# Linear ordering rate and selected period in the Ohta–Kawasaki model

The Ohta–Kawasaki model describes how a diblock copolymer leaves its disordered state after a quench. It determines whether a pattern grows, how fast it grows and which period grows fastest. We first solve the model on a ring of six sites, then compare the ring with the continuum.

## Model and conventions

Consider a model of symmetric PS-b-PMMA. Let $\phi$ be the local volume fraction of PS minus that of PMMA. Its mean is zero, and the disordered state is $\phi=0$. We take variation along one coordinate $x$, periodic boundaries, no substrate field and no thermal noise. The free energy per unit cross-section is

$$F=\int\left[-\frac a2\phi^2+\frac u4\phi^4+\frac\kappa2(\phi')^2+\frac B2\phi\psi\right]dx,\qquad -\psi''=\phi ,$$

where primes denote $x$ derivatives and $\psi$ has zero mean. For $a>0$ the first term favours separation. The $u$ term limits the amplitude, and the $\kappa$ term penalises steep gradients. The $B$ term represents the bond between the blocks by penalising long periods.

Composition is conserved and moves down the gradient of the chemical potential $\mu=\delta F/\delta\phi$ with mobility $M$:

$$\frac{\partial\phi}{\partial t}=M\mu'',\qquad \mu=-a\phi+u\phi^3-\kappa\phi''+B\psi .$$

We take $u$, $\kappa$, $B$ and $M$ as positive constants. Temperature enters through $a$, which is assumed to rise on cooling.

## A ring of six sites

Place six sites $j=0,\dots,5$ on a ring with spacing $h$. Replace $-d^2/dx^2$ by the matrix $K$, defined by

$$(K\phi)_j=\frac{2\phi_j-\phi_{j+1}-\phi_{j-1}}{h^2}.$$

In $F$, the integral becomes $h\sum_j$, the gradient becomes $(\phi_{j+1}-\phi_j)/h$, and $K\psi=\phi$. The chemical potential $\mu_j=h^{-1}\partial F/\partial\phi_j$ is then $\mu=-a\phi+u\phi^3+\kappa K\phi+B\psi$, with the cube taken site by site. The conserved dynamics $\dot\phi=-MK\mu$ becomes

$$\dot\phi=M\left(aK\phi-\kappa K^2\phi-B\phi-uK\phi^3\right).\tag{1}$$

The long-range term has turned into a local decay, because $K\psi=\phi$.

The patterns $\cos(2\pi kj/6+\delta)$, with phase $\delta$, are eigenvectors of $K$ with eigenvalues

$$\lambda_k=\frac{4}{h^2}\sin^2\frac{\pi k}{6}.$$

The zero mean excludes $k=0$. The five remaining degrees of freedom are a cosine and sine pair with $\lambda_1=1/h^2$, a pair with $\lambda_2=3/h^2$, and an alternating pattern with $\lambda_3=4/h^2$.

A ring of $N$ sites has $\lfloor N/2\rfloor$ distinct nonzero eigenvalues. Six is therefore the smallest number of sites for which a mode competes with both a longer and a shorter period.

Linearising Eq. (1) about $\phi=0$ removes the cubic term. Each mode then evolves as $e^{s_kt}$, with

$$s_k=M\left(a\lambda_k-\kappa\lambda_k^2-B\right)=M\left[\frac{a^2}{4\kappa}-B-\kappa\left(\lambda_k-\frac{a}{2\kappa}\right)^2\right].\tag{2}$$

The three rates lie on a parabola in $\lambda$. For $a>0$, we choose the spacing $h=\sqrt{6\kappa/a}$, which puts the middle mode at its vertex. With $s_0=Ma^2/(36\kappa)$ and $b=36\kappa B/a^2$, the rates are

$$s_1=s_0(5-b),\qquad s_2=s_0(9-b),\qquad s_3=s_0(8-b).$$

The middle mode is the fastest. It grows when $b<9$, which is the condition $B<a^2/(4\kappa)$. For $8<b<9$ it grows while both competitors decay.

Define the quench depth $\varepsilon=1-4\kappa B/a^2$. The largest rate is then

$$s_*=s_2=\frac{Ma^2}{4\kappa}\,\varepsilon .\tag{3}$$

## Numbers for a shallow quench

The following parameters are assumed, so all numerical results belong to the model and are not properties of real PS-b-PMMA.

| Parameter | Assumed value | Unit |
|---|---|---|
| $a$, after the quench | 10⁶ | J/m³ |
| $u$ | 10⁶ | J/m³ |
| $\kappa$ | 10⁻¹¹ | J/m |
| $B$ | 2.4 × 10²² | J/m⁵ |
| $M$ | 10⁻²² | m⁵/(J s) |

The threshold $a^2/(4\kappa)$ is 2.50 × 10²² J/m⁵, giving a quench depth of 0.040. The spacing $h$ is 7.75 nm, $b$ is 8.64, and $s_0$ is 0.278 s⁻¹.

| Mode $k$ | Period | Period (nm) | Rate (s⁻¹) |
|---|---|---|---|
| 1 | $6h$ | 46.5 | −1.01 |
| 2 | $3h$ | 23.2 | 0.100 |
| 3 | $2h$ | 15.5 | −0.178 |

The middle mode grows by a factor $e$ every 10 s, and the other two decay.

## From growth to saturation

The growing mode also solves the nonlinear ring equation. Put $\phi_j=A\cos\theta_j$ with $\theta_j=2\pi j/3+\delta$, and use

$$\cos^3\theta_j=\tfrac34\cos\theta_j+\tfrac14\cos3\theta_j .$$

The last term equals $\tfrac14\cos3\delta$ on every site, so $K$ removes it. Equation (1) reduces without approximation to

$$\dot A=s_*A-gA^3,\qquad g=\tfrac34Mu\lambda_2 .\tag{4}$$

This equation is linear in $1/A^2$. For $\varepsilon>0$ and a starting amplitude $A_0$, its solution is

$$A^2(t)=\frac{A_\infty^2}{1+\left(A_\infty^2/A_0^2-1\right)e^{-2s_*t}},\qquad A_\infty^2=\frac{s_*}{g}=\frac{2a\varepsilon}{3u}.$$

The time to reach a fraction $p$ of the final amplitude, for $A_0/A_\infty<p<1$, is

$$t_p=\frac{1}{2s_*}\ln\frac{A_\infty^2/A_0^2-1}{1/p^2-1}.$$

In the example $A_\infty$ is 0.163. From an assumed starting amplitude of 0.002, the ring reaches the fraction 0.9 in 51.3 s. This time is inversely proportional to the mobility, whereas the starting amplitude enters through a logarithm.

## The general statement

In the continuum, $\cos qx$ is an eigenfunction of $-d^2/dx^2$ with eigenvalue $q^2$. The same linearisation gives, for $q\neq0$,

$$\boxed{s(q)=M\left(aq^2-\kappa q^4-B\right)}\tag{5}$$

This is Eq. (2) with $q^2$ in place of $\lambda_k$. For $a>0$ and unrestricted $q$, the fastest mode and its period are

$$q_*^2=\frac{a}{2\kappa},\qquad L_*=2\pi\sqrt{\frac{2\kappa}{a}},$$

and its rate is Eq. (3). The coefficient $B$ lowers all rates equally, so it sets the threshold without moving $q_*$. The disordered state is linearly unstable when

$$a>0\quad\text{and}\quad B<\frac{a^2}{4\kappa}.$$

These conditions are also necessary for an ordered stationary state of any amplitude. In a periodic cell of length $W$, write $\phi=\sum_q\phi_qe^{iqx}$ and define the stiffness

$$r(q)=-a+\kappa q^2+\frac{B}{q^2}=-\frac{s(q)}{Mq^2}.$$

A stationary state has constant $\mu$. Since $\phi$ has zero mean,

$$0=\int\phi\mu\,dx=W\sum_{q\ne0}r(q)|\phi_q|^2+u\int\phi^4dx .$$

If no allowed mode grows, each $r(q)$ is non-negative, and this equation forces $\phi=0$.

| Quantity | Six-site ring | Continuum |
|---|---|---|
| Fastest $\lambda$ or $q^2$ (nm⁻²) | 0.0500 | 0.0500 |
| Largest rate (s⁻¹) | 0.100 | 0.100 |
| Threshold in $B$ | $a^2/(4\kappa)$ | $a^2/(4\kappa)$ |
| Fastest period (nm) | 23.2 | 28.1 |

The rates and thresholds agree because we placed a ring eigenvalue at the vertex. The periods differ because a lattice wave has $\lambda=(4/h^2)\sin^2(qh/2)$ instead of $q^2$. With $n$ sites per period and the spacing again tuned to the vertex, the lattice period is $L_*(n/\pi)\sin(\pi/n)$. The factor multiplying $L_*$ is 0.827 for $n=3$ and 0.989 for $n=12$, and it tends to 1 as $n$ increases.

Where do the three ring modes lie on the continuum growth curve? The plot shows Eq. (5) against $q^2$ for the assumed parameters, with the ring rates at their eigenvalues $\lambda_k$: all three lie on the parabola, and only the middle one, at the vertex, falls in the narrow band where $s>0$. Raising $B$ from 2.4 × 10²² J/m⁵ to the threshold 2.50 × 10²² J/m⁵ at fixed $a$, $\kappa$ and $M$ lowers the parabola until it just touches zero, with its vertex still at $q_*^2$.

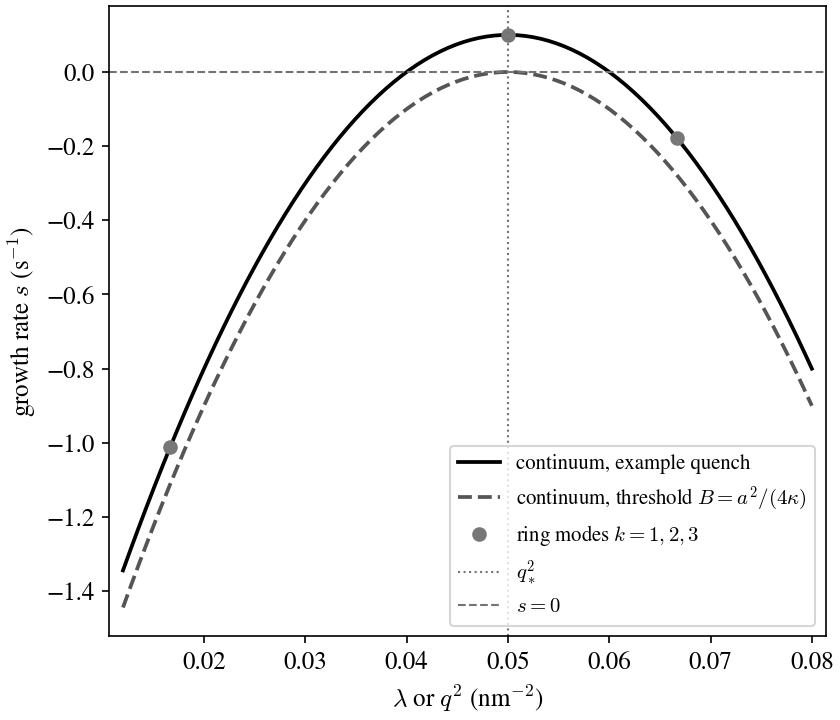

## Consequences for patterning

**Range of growing periods.** Equation (5) is positive between the roots $q_\pm^2=q_*^2(1\pm\sqrt\varepsilon)$. In the example, periods between 25.7 and 31.4 nm grow. A periodic cell admits the periods $W/m$ with $m$ a positive integer. A cell of 40 nm has none in this range, so it has no ordered stationary state even though $\varepsilon>0$.

**Fastest period and lowest free energy.** A single cosine of amplitude $A$ has mean free-energy density $rA^2/4+3uA^4/32$. For $r<0$, its minimum over $A$ is $-r^2/(6u)$. The best single cosine therefore minimises $r$, which gives $q_e^4=B/\kappa$ and the period

$$L_e=L_*(1-\varepsilon)^{-1/4}.$$

In the example $L_e$ is 28.4 nm, longer than the fastest period of 28.1 nm. The two coincide at threshold.

**Temperature sensitivity.** The ordering temperature $T_c$ is where $a$ reaches $a_c=2\sqrt{\kappa B}$. Take $a=a_c+c\,(T_c-T)$, with an assumed slope $c$ of 4000 J/(m³ K). The example then lies 5.1 K below $T_c$. With the other coefficients held constant,

$$s_*=\frac{Mc\,(a+a_c)}{4\kappa}(T_c-T),\qquad \frac{d\ln s_*}{dT}=-\frac{2c}{a\varepsilon}.$$

The logarithmic derivative is −0.20 K⁻¹ in the example. As $T$ approaches $T_c$ from below, the selected period tends to the finite value $2\pi(\kappa/B)^{1/4}$, while the growth time $1/s_*$ diverges as $1/(T_c-T)$.